# Time-step error of the primitive ground-state path for a harmonic oscillator

A ground-state path built from short imaginary-time steps converges, as it is lengthened, to the lowest state of its step operator. For a harmonic well this state and its eigenvalue have closed forms, which give the time-step error of the energy and of the mean square displacement at any step length.

## 1. Premises and conventions

One particle of mass $m$ moves along one coordinate $x$ with the Hamiltonian

$$H=T+V,\qquad T=\frac{p^2}{2m},\qquad V=\frac{m\omega^2x^2}{2}.$$

The imaginary-time step $t>0$ has the dimension of time. The primitive step operator is

$$G=e^{-tV/2\hbar}\,e^{-tT/\hbar}\,e^{-tV/2\hbar}.$$

A path has beads $x_0,\dots,x_{2N}$ and the weight

$$\psi_T(x_0)\,G(x_0,x_1)\cdots G(x_{2N-1},x_{2N})\,\psi_T(x_{2N}),$$

where $\psi_T$ is a real, square-integrable trial function that overlaps the lowest state of $G$. Two quantities are wanted:

- **Growth energy.** With $W_N=\langle\psi_T|G^N|\psi_T\rangle$,
$$E_g=-\frac{\hbar}{t}\lim_{N\to\infty}\ln\frac{W_{N+1}}{W_N}.$$
- **Central mean square displacement.** This is the average of $x_N^2$ over the path weight as $N\to\infty$ at fixed $t$.

Statistical noise is excluded: both quantities are exact averages for a given $t$.

Scaled variables shorten the algebra:

$$\ell=\sqrt{\frac{\hbar}{m\omega}},\qquad q=\frac{x}{\ell},\qquad z=\omega t.$$

Then $tV/\hbar=zq^2/2$, and $tT/\hbar=zk^2/2$ for a plane wave $e^{ikq}$.

## 2. The kernel of one step

Inserting plane waves gives the kinetic factor between $q$ and $s$:

$$\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,e^{ik(q-s)-zk^2/2}=\frac{1}{\sqrt{2\pi z}}\,e^{-(q-s)^2/2z}.$$

The two potential factors are diagonal in position and multiply this result. In the scaled coordinate,

$$G(q,s)=\frac{1}{\sqrt{2\pi z}}\exp\left[-\frac{(q-s)^2}{2z}-\frac{z(q^2+s^2)}{4}\right].$$

Collecting the squares and defining $b=1/z+z/2$ gives

$$G(q,s)=\frac{1}{\sqrt{2\pi z}}\exp\left[-\frac{b}{2}(q^2+s^2)+\frac{qs}{z}\right].$$

## 3. A Gaussian eigenfunction

The kernel is Gaussian, so it maps a Gaussian to a Gaussian. Apply it to $e^{-gs^2/2}$ with $g>0$. Completing the square in $s$ gives

$$\int_{-\infty}^{\infty}G(q,s)\,e^{-gs^2/2}\,ds=\frac{1}{\sqrt{z(b+g)}}\exp\left[-\frac{q^2}{2}\left(b-\frac{1}{z^2(b+g)}\right)\right].$$

The function is reproduced, up to a factor, if

$$b-\frac{1}{z^2(b+g)}=g.$$

Multiplication by $b+g$ turns this into $b^2-g^2=1/z^2$. Since $b^2=1/z^2+1+z^2/4$, the normalisable solution is

$$g=\sqrt{1+\frac{z^2}{4}}.$$

The factor in front of the Gaussian is the eigenvalue $\lambda_0=[z(b+g)]^{-1/2}$. Its bracket is a perfect square:

$$z(b+g)=1+\frac{z^2}{2}+z\sqrt{1+\frac{z^2}{4}}=\left(\frac z2+\sqrt{1+\frac{z^2}{4}}\right)^2.$$

Because $\operatorname{asinh}y=\ln(y+\sqrt{1+y^2})$,

$$\lambda_0=e^{-\operatorname{asinh}(z/2)}.$$

## 4. The rest of the spectrum

It remains to show that this eigenvalue is the largest. Define $\Omega=2\operatorname{asinh}(z/2)$. The double-angle formulas give

$$\cosh\Omega=1+\frac{z^2}{2},\qquad \sinh\Omega=z\sqrt{1+\frac{z^2}{4}}=zg.$$

Hence $b=g\cosh\Omega/\sinh\Omega$ and $1/z=g/\sinh\Omega$, and the kernel becomes

$$G(q,s)=\sqrt{\frac{g}{2\pi\sinh\Omega}}\exp\left[-\frac{g\{(q^2+s^2)\cosh\Omega-2qs\}}{2\sinh\Omega}\right].$$

For $g>0$ and $\Omega>0$, Mehler's formula equates this expression to

$$\sum_{n=0}^{\infty}e^{-\Omega(n+1/2)}\phi_n(q)\phi_n(s),$$

with the orthonormal and complete oscillator functions

$$\phi_n(q)=\left(\frac g\pi\right)^{1/4}\frac{H_n(\sqrt g\,q)}{\sqrt{2^n n!}}\,e^{-gq^2/2}.$$

The eigenvalues of $G$ are therefore $\lambda_n=e^{-\Omega(n+1/2)}$. The largest is $\lambda_0$, and it belongs to the Gaussian of Section 3.

The same expansion shows that $G=e^{-t\tilde H/\hbar}$, where $\tilde H$ is again a harmonic oscillator. Its frequency $\omega'=\Omega/t$ obeys

$$\cosh(\omega't)=1+\frac{\omega^2t^2}{2},$$

and its mass $m'$ follows from the width of $\phi_0$ through $m'\omega'=g\,m\omega$.

## 5. What a long path measures

Expand the trial function as $\psi_T=\sum_n c_n\phi_n$ with $c_0\neq0$. Then

$$W_N=\sum_n c_n^2\lambda_n^N,\qquad \frac{W_{N+1}}{W_N}\to\lambda_0 .$$

Inserting $\lambda_0$ into the definition of the growth energy gives

$$\boxed{E_g=\frac{\hbar\omega'}{2}=\frac{\hbar}{t}\operatorname{asinh}\frac{\omega t}{2}}$$

For the central bead, each half of the path produces the function

$$u_N=\frac{G^N\psi_T}{c_0\lambda_0^N}=\phi_0+\sum_{n\ge1}\frac{c_n}{c_0}e^{-nN\Omega}\phi_n .$$

The norm of $q\phi_n$ is $\sqrt{(2n+1)/2g}$. It grows more slowly than the exponential factor falls, so the norm of $q(u_N-\phi_0)$ tends to zero as $N\to\infty$. The central bead is then distributed as $\phi_0^2$, a Gaussian of variance $1/2g$ in $q$. Restoring the length unit gives

$$\boxed{\langle x^2\rangle=\frac{\hbar}{2m\omega\sqrt{1+\omega^2t^2/4}}}$$

## 6. Sign and order of the errors

As $t\to0$ the results become $E_0=\hbar\omega/2$ and $\langle x^2\rangle_0=\hbar/2m\omega$, the ground-state values of $H$. With $y=z/2$, the ratios to these limits are

$$\frac{E_g}{E_0}=\frac{\operatorname{asinh}y}{y}=\frac1y\int_0^y\frac{dr}{\sqrt{1+r^2}},\qquad \frac{\langle x^2\rangle}{\langle x^2\rangle_0}=\frac{1}{\sqrt{1+y^2}}.$$

The first ratio is the mean of the decreasing function $1/\sqrt{1+r^2}$ over the interval from 0 to $y$. The second is its value at the end of that interval. For every $t>0$ it follows that

$$\frac{\langle x^2\rangle}{\langle x^2\rangle_0}<\frac{E_g}{E_0}<1.$$

Both errors are negative, and the relative error of the displacement is the larger in magnitude. Taylor expansion gives the orders:

$$\frac{E_g}{E_0}=1-\frac{z^2}{24}+\frac{3z^4}{640}+O(z^6),$$

$$\frac{\langle x^2\rangle}{\langle x^2\rangle_0}=1-\frac{z^2}{8}+\frac{3z^4}{128}+O(z^6).$$

Both errors are of order $t^2$. In the limit of small $t$ the relative displacement error is three times the relative energy error.

**Why the signs agree.** The mass and spring constant of $\tilde H$ satisfy

$$\frac{m'}{m}=\frac{gz}{\Omega}=1+\frac{z^2}{6}+O(z^4),\qquad \frac{m'\omega'^2}{m\omega^2}=\frac{g\Omega}{z}=1+\frac{z^2}{12}+O(z^4).$$

The splitting makes the particle heavier and the spring stiffer. Both changes narrow the distribution. To order $z^2$ the relative increase of the mass is twice that of the spring constant, so the frequency falls.

**Why the variational principle is respected.** The growth energy is an eigenvalue of $\tilde H$; it is not an expectation value of $H$. The expectation value of $H$ in $\phi_0$ is

$$\langle\phi_0|H|\phi_0\rangle=\frac{\hbar\omega}{4}\left(g+\frac1g\right)=E_0\left[1+\frac{(g-1)^2}{2g}\right].$$

This lies above $E_0$ for every $t>0$. Since $g-1=z^2/8+O(z^4)$, its relative error is $z^4/128$ to leading order. Two energy estimates from the same path can thus have errors of opposite sign and different order.

Only the expectation value of $H$ rises above its small-step limit as the step grows; the growth energy and the mean square displacement fall below theirs, with the displacement lowest throughout. The three quantities are plotted as ratios to their limits for $t\to0$ against the scaled step $z=\omega t$, so the curves hold for any mass and frequency.

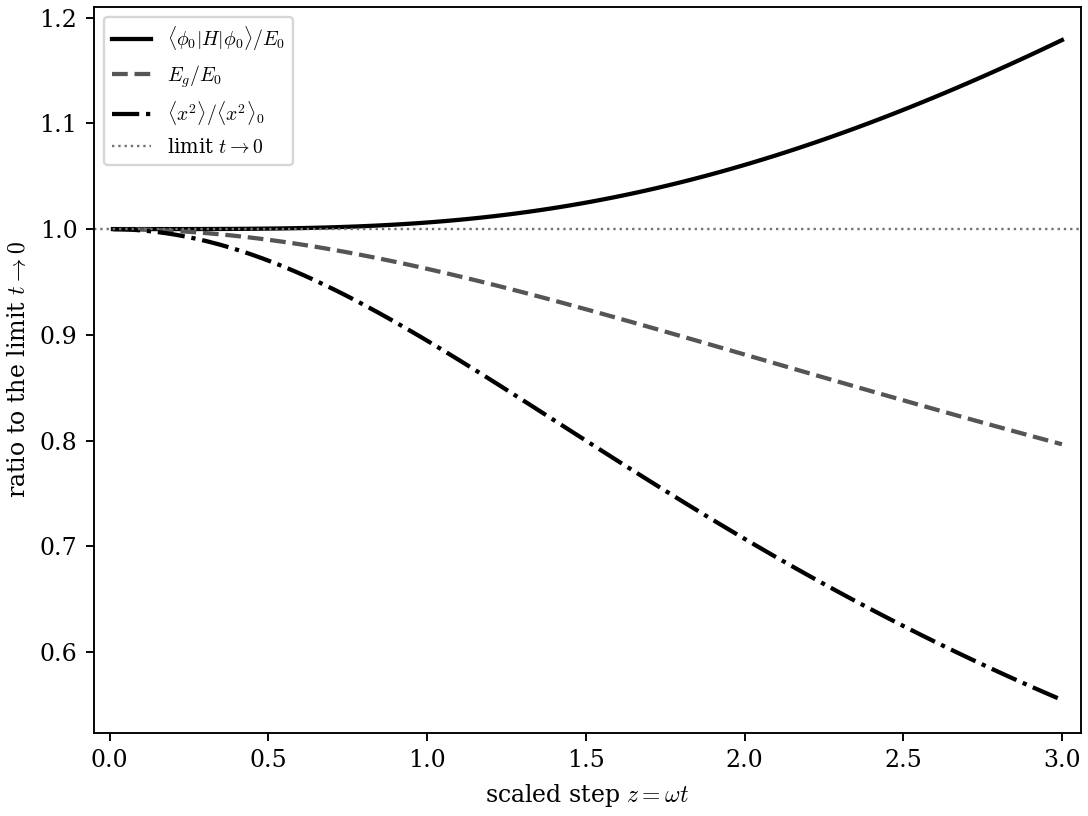

## 7. Choosing and removing the step error

**Step for a given tolerance.** Let both relative errors be required to stay within $\varepsilon$ in magnitude, with $0<\varepsilon<1$. The displacement error is the larger, so it sets the step. Solving $1/\sqrt{1+z^2/4}=1-\varepsilon$ gives

$$t_\varepsilon=\frac{2}{\omega}\sqrt{\frac{1}{(1-\varepsilon)^2}-1}.$$

**Extrapolation from two steps.** Let $A(t)$ stand for $E_g$ or $\langle x^2\rangle$. Halving the step divides the $t^2$ term by four, so the combination

$$A_{\rm ex}=\frac{4A(t/2)-A(t)}{3}$$

has no $t^2$ term. The $t^4$ term of $A(t)$ is multiplied by $(4/16-1)/3=-1/4$. Its coefficient is positive for both quantities, so the leading error after extrapolation is negative.

## 8. Illustration: a lithium ion in a LiF layer

Consider a lithium ion in a LiF insulating layer of a model gate stack. The model holds the surrounding ions fixed and lets the lithium ion move along one coordinate in a harmonic well. The well is assumed to have the bulk longitudinal-optical frequency of LiF, for which the compiled wavenumber is $\tilde\nu=$ 657.121 cm⁻¹ (arXiv:2311.05107). The ion mass is 7.016 amu. The numbers below are results of this model.

The angular frequency is $\omega=2\pi c\tilde\nu=$ 1.238 × 10¹⁴ s⁻¹. For a step $t=$ 5 fs the scaled step is $z=\omega t=$ 0.6189. The boxed formulas and the extrapolation rule give:

| Path | $E_g$ (meV) | Error of $E_g$ (%) | $\langle x^2\rangle$ (Å²) | Error of $\langle x^2\rangle$ (%) |
|---|---|---|---|---|
| Step $t$ | 40.113 | −1.53 | 0.0034930 | −4.47 |
| Step $t/2$ | 40.576 | −0.395 | 0.0036135 | −1.18 |
| Extrapolated | 40.730 | −0.0160 | 0.0036536 | −0.0781 |
| Limit $t\to0$ | 40.736 | 0 | 0.0036565 | 0 |

At the step $t$ the growth energy lies 0.624 meV below the zero-point energy of the well. The leading-order formulas $-z^2/24$ and $-z^2/8$ predict relative errors of −1.60 % and −4.79 % at this step.

For a tolerance of 1 % on both quantities, the step formula gives $t_\varepsilon=$ 2.30 fs. This is shorter than both steps in the table. At $t_\varepsilon$ the displacement error equals the tolerance in magnitude, and the relative error of the growth energy is −0.335 %.